## Problem

A 200 mm silicon carbide wafer is scanned for defects with square pixels of side $a=$ 5 µm. After subtraction of the mean background, a pixel without a defect gives a signal with Gaussian noise of zero mean and standard deviation $\sigma$, independent from pixel to pixel. A pixel is flagged when its signal exceeds $t=T\sigma$ (one-sided threshold). The permitted mean number of false alarms per scan is $F=$ 10.

Find $T$, its limits and leading corrections, the crossovers between them, and the values for this scan. The model takes an assumed noise $\sigma=$ 2 mV, equal on all pixels, and counts every pixel as free of defects. The pixel number $N$ is the ratio of wafer area to pixel area, with diameter $D=$ 200 mm.

## Solution

### (a) Dimensional analysis

The signals $t,\sigma$ and the lengths $D,a$ form the groups $T=t/\sigma$ and $D/a$; $F$ is a pure number. The lengths enter through

$$N=\frac{\pi D^2}{4a^2}.$$

One pixel gives a false alarm with probability

$$Q(T)=\int_T^\infty \varphi(x)\,dx=\tfrac12\operatorname{erfc}\!\left(\frac{T}{\sqrt2}\right),\qquad \varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}}.$$

Means add, so

$$F=NQ(T)=\frac N2\operatorname{erfc}\!\left(\frac{T}{\sqrt2}\right).\tag{1}$$

Three groups thus reduce to two: $T$ depends on $p=F/N$ alone. With $n=4F/(\pi D^2)$, the permitted false alarms per area, $p=na^2$. A larger wafer at fixed $n$ and $a$ therefore keeps the same $T$.

Here $N=$ 1.26 × 10⁹ and $p=$ 7.96 × 10⁻⁹.

### (b) Small threshold: $p$ near 1/2

Integrating the series of $\varphi$ from 0 to $T$ gives

$$Q(T)=\frac12-\frac1{\sqrt{2\pi}}\left(T-\frac{T^3}{6}+\dots\right).$$

With $u=\sqrt{2\pi}\,(1/2-p)$, inversion yields

$$T=u+\frac{u^3}{6}+O(u^5).\tag{2}$$

At $F=N/2$ the threshold is zero. For $p>1/2$ the symmetry $Q(-T)=1-Q(T)$ gives $T(p)=-T(1-p)$.

### (c) Large threshold: $p\ll1$

Write $\varphi=(x\varphi)/x$ and integrate by parts twice:

$$Q(T)=\varphi(T)\left(\frac1T-\frac1{T^3}\right)+3\int_T^\infty\frac{\varphi(x)}{x^4}\,dx.$$

The last integral is of order $\varphi/T^5$. The leading term, $p=\varphi(T_0)/T_0$, gives the implicit law

$$T_0=\sqrt{2\ln\frac{N}{F\,T_0\sqrt{2\pi}}}.\tag{3}$$

Squaring and exponentiating turns it into $T_0^2e^{T_0^2}=N^2/(2\pi F^2)$. With the principal Lambert function $W$, defined by $We^W=z$,

$$T_0=\sqrt{W\!\left(\frac{N^2}{2\pi F^2}\right)}.\tag{4}$$

**Leading correction.** Let $h(T)=T^2/2+\ln T$. Equation (1) and the leading law differ by

$$h(T_0)-h(T)=-\ln\left(1-\frac1{T^2}+\dots\right)=\frac1{T^2}+O(T^{-4}).$$

Since $h'(T)=T+1/T$,

$$T=T_0-\frac1{T_0^3}+O(T_0^{-5}).\tag{5}$$

**Scaling with $N/F$.** Put $L=\ln[N^2/(2\pi F^2)]$. Then $W=L-\ln W$, and two substitutions for large $L$ give

$$T_0^2=L-\ln L+\frac{\ln L}{L}+O\!\left(\frac{\ln^2L}{L^2}\right),\qquad L=4\ln\frac Da+\ln\frac{\pi}{32F^2}.$$

The threshold grows as the square root of a logarithm when pixels shrink at fixed $F$ and $D$.

### (d) Crossover between the two regimes

Compare the leading forms of $Q$ for $T>0$. The tail form $\varphi/T$ lies above $Q$, by an error with derivative $-\varphi/T^2<0$. The linear form $1/2-T/\sqrt{2\pi}$ lies below $Q$, by an error with derivative $1/\sqrt{2\pi}-\varphi>0$. The errors are therefore equal at one point:

$$\frac{\varphi(T_*)}{T_*}+\frac12-\frac{T_*}{\sqrt{2\pi}}=2Q(T_*).$$

The root is $T_*=$ 1.07, with $p_*=Q(T_*)=$ 0.143. At fixed $F$ and $D$ the crossover pixel side is

$$a_*=D\sqrt{\frac{\pi p_*}{4F}}.$$

For this scan $a_*=$ 21.2 mm, and $T=0$ is reached at $D\sqrt{\pi/(8F)}=$ 39.6 mm. The given pixel is smaller than $a_*$, so the scan lies on the tail side.

The linear form $u$ levels off at small $p$, while the tail form $T_0$ stays close to the threshold $T$ from (1) and departs from it visibly only towards $p=1/2$. All three are plotted against $p=F/N$, the only parameter on which $T$ depends. The vertical line marks this scan at $p=$ 7.96 × 10⁻⁹, where $T$ and $T_0$ nearly coincide.

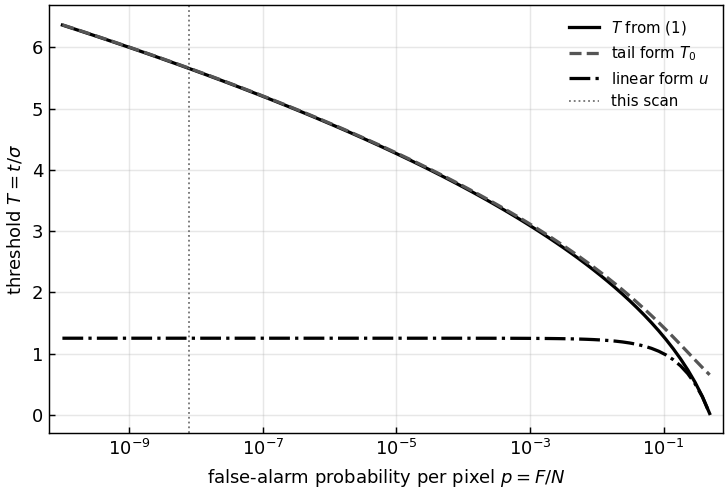

### (e) Pixel size and wafer diameter

At fixed $T$, equation (1) gives $F\propto D^2/a^2$: halving $a$ multiplies the false alarms by 4.

At fixed $F$, set $\ell=\ln(N'/N)$ for a change from $N$ to $N'$. Differentiating $\ln Q(T)=\ln(F/N)$ gives

$$\frac{dT}{d\ln N}=m(T),\qquad m=\frac{Q}{\varphi},\qquad m'=Tm-1.$$

Hence

$$\Delta T=m\ell-\frac{m(1-Tm)}2\,\ell^2+O(\ell^3).\tag{6}$$

For large $T$, $m\to1/T$. Halving the pixel side means $\ell=\ln4$; equation (6) gives $\Delta T=$ 0.2335, and direct solution of (1) gives 0.2337. The same shift follows from doubling $D$ at fixed $F$ and $a$.

### (f) Permitted number $F$

The count of false alarms is binomial, with mean $F$ and variance $F(1-p)$. The probability of at least one is

$$P_{\ge1}=1-\left(1-\frac FN\right)^N.$$

- **Small $F$:** $P_{\ge1}=F-\tfrac12(1-1/N)F^2+\dots$, so $F$ itself is the leading probability of a false alarm in the scan.
- **Large $F$, with $F^2/N\to0$:** $P_{\ge1}\to1-e^{-F}$, and the relative spread of the count tends to $1/\sqrt F$.
- **Crossover:** for $N\to\infty$, $P_{\ge1}=1/2$ at $F=\ln2$. For this wafer that requires $T=$ 6.09.

At $F=$ 10 the relative spread is 31.6 %.

### (g) Noise level

At fixed $T$, the signal threshold is $t=T\sigma$, linear in $\sigma$. At fixed $t$, the limits are

$$F\to\frac{N\sigma}{t\sqrt{2\pi}}\,e^{-t^2/(2\sigma^2)}\left(1-\frac{\sigma^2}{t^2}\right)\quad(\sigma\ll t),$$

$$F\to\frac N2-\frac{Nt}{\sigma\sqrt{2\pi}}\left(1-\frac{t^2}{6\sigma^2}\right)\quad(\sigma\gg t).$$

Without the correction factors in brackets, the two forms have errors of equal size at $\sigma_*=t/T_*$, as in part (d); this is 10.6 mV for the threshold found below. The logarithmic sensitivity is

$$\frac{d\ln F}{d\ln\sigma}=\frac{T}{m(T)}=T^2+1+O(T^{-2}).$$

For this scan it equals 32.9. If $\sigma$ rises by 1 % while $t$ stays fixed, equation (1) raises the mean count from 10 to 13.8.

### (h) Numbers for the scan

The table compares the numerical root of (1) with (4) and (5). The last column uses the assumed $\sigma$ and belongs to the model.

| $F$ | $T$ from (1) | $T_0$ from (4) | $T_0-1/T_0^3$ | $t=T\sigma$ in mV |
|---:|---:|---:|---:|---:|
| 0.1 | 6.3963 | 6.3999 | 6.3960 | 12.79 |
| 10 | 5.6514 | 5.6564 | 5.6509 | 11.30 |
| 1000 | 4.7994 | 4.8073 | 4.7983 | 9.60 |

**Answer:** for 10 permitted false alarms per scan, the threshold is $T=$ 5.65 standard deviations, or $t=$ 11.3 mV in the model.